A particle moves in a plane with zero angular momentum, so its wave function $R$ depends only on the distance $r$ from the origin. Substituting $u=\sqrt r\,R$ removes the first derivative from the radial equation but adds an attraction $-1/(8r^2)$. Put $u$ on nodes $r_j=jh$, set $u(0)=0$, and replace $u''$ by the three-point difference.

Close to the origin, the energy and any Coulomb term are negligible beside the terms in $1/h^2$. The node values $v_j$, scaled so that $v_1=1$, then obey

$$v_{j+1}-2v_j+v_{j-1}+\frac{v_j}{4j^2}=0,\qquad v_0=0.$$

The spacing $h$ has dropped out, so refining the grid leaves this pattern unchanged.

The differential equation allows two behaviours here, $u\propto\sqrt r$ and $u\propto\sqrt r\,\ln r$. Both vanish at the origin, so $u(0)=0$ cannot exclude the logarithm. The first step shows what the grid does: $v_2=2-\tfrac14=1.75$, hence $v_2/\sqrt2=1.24$. The regular solution alone would have stayed at 1.

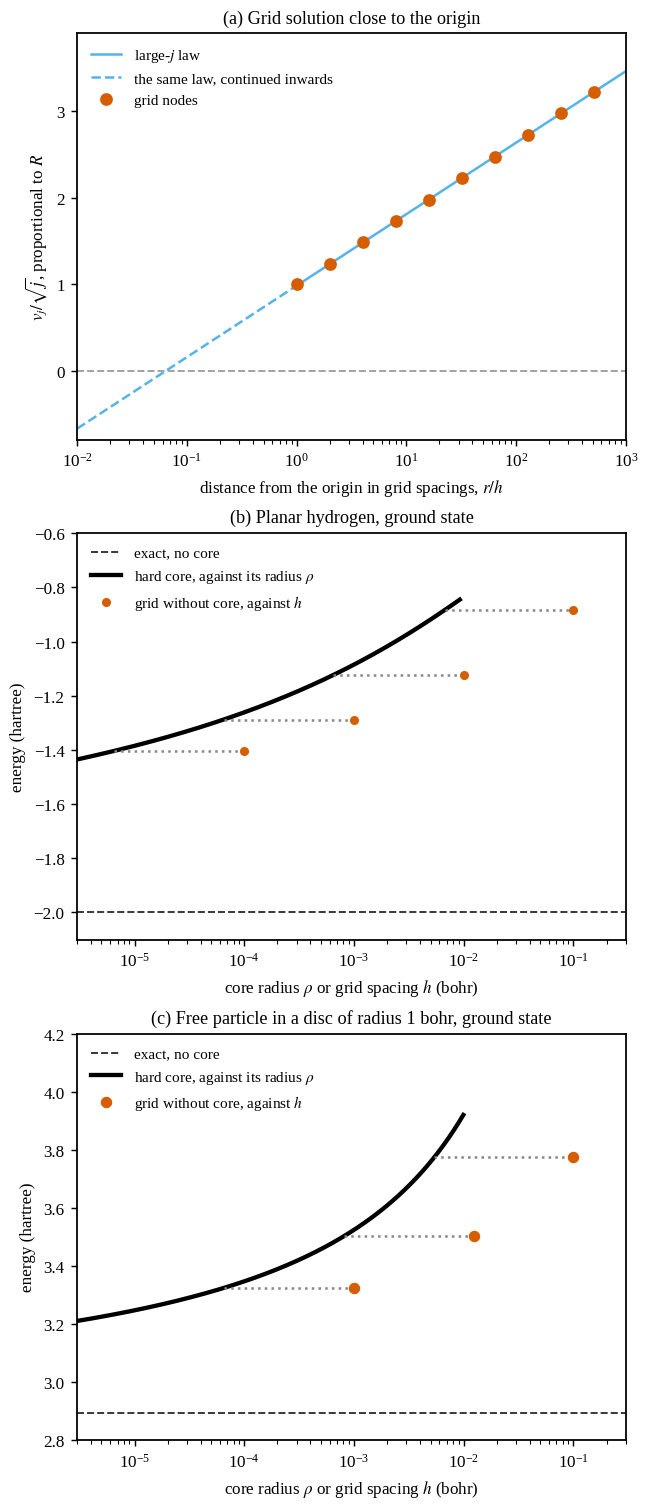

In panel (a) the regular solution would be a horizontal row. The orange nodes climb instead, along a straight line on the logarithmic axis, which is the signature of $R\propto\ln r+\text{constant}$. The line rises by about 2.5 over the three decades from $r/h=1$ to $10^3$, or 0.83 per decade. Starting near 1 at the first node, it must therefore reach zero about $1/0.83\approx1.2$ decades further left. The dashed continuation shows where.

Further out, this solution is indistinguishable from one forced to vanish on a small circle, whose radius $\rho$ is a fixed fraction of $h$. The outer solution determines the energy. A grid with no core should therefore give the energy of a continuous problem with an impenetrable core of that radius.

Panels (b) and (c) test this through energies alone. The black curves come from continuous solutions with a core. Each dotted line joins a grid energy to the core radius that gives the same energy. Measure the lines that start at $h=10^{-3}$ bohr against one decade of the axis, and compare their length with the 1.2 decades from (a). A zero extrapolated from a wave function and a horizontal distance between equal energies are the same quantity.

It is also the same for both systems, although only (b) has a Coulomb attraction, because the equation near the origin contains neither potential nor energy. The top dotted line in (c) is slightly longer than the others: with ten spacings across the whole disc, no region is both many spacings from the origin and well inside the boundary.

The core also explains the wide gaps above the dashed exact energies. Outside it, for small $r$,

$$R\propto\ln\frac r\rho\propto1+\frac{\ln r}{\ln(1/\rho)},$$

with lengths in bohr. The unwanted second term fades only as the inverse logarithm of $\rho$, and hence of $h$.